# Which line gives me the escape rate?

Use both, and let their crossing tell you how. The model is an O₂ molecule pushing past a ring in silica, with friction-dominated motion and freely chosen mobilities. $M_y$ says how fast the ring moves under a given force.

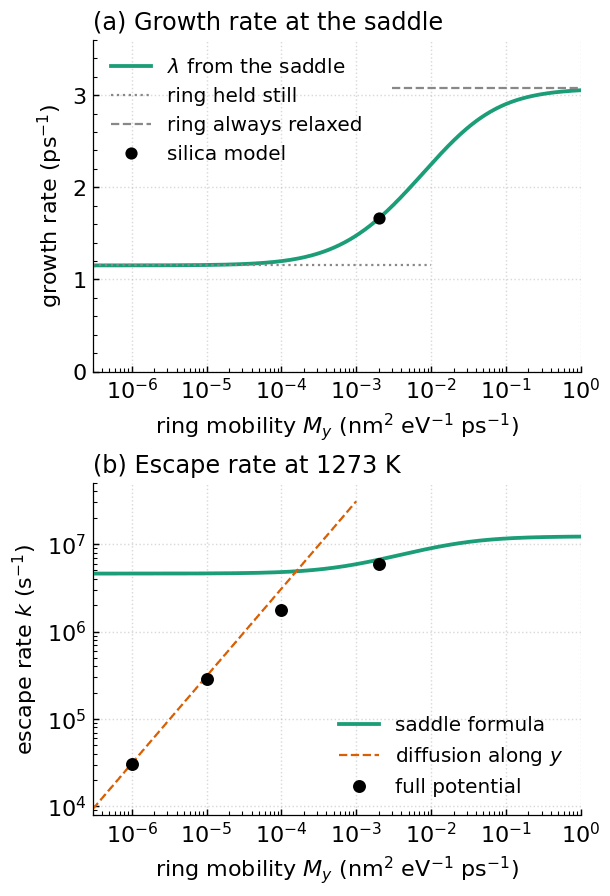

## One step per curve

**Panel (a), teal:** this is how fast a small displacement from the barrier top grows. Follow it leftwards: it levels off, because the molecule can start down even past a frozen ring.

**Panel (b), teal:** the saddle formula turns that growth into an escape rate, so it levels off too.

**Orange:** to settle in the next cage, the molecule also needs the ring to shift. That rate is proportional to $M_y$.

## Getting a number

Treat the two as steps in series and add their times, $1/k$. At $M_y=10^{-4}$, I read about $5\times10^6$ s⁻¹ on teal and $3\times10^6$ s⁻¹ on orange:

$$0.20+0.33=0.53\ \text{µs}\quad\Rightarrow\quad k\approx1.9\times10^6\ \text{s}^{-1}$$

Now compare the black dot there, which comes from solving the full model numerically. Adding times is only an interpolation, but it works well at all four dots.

So find where the lines cross. Far to either side, the lower line is enough; near the crossing, add the times.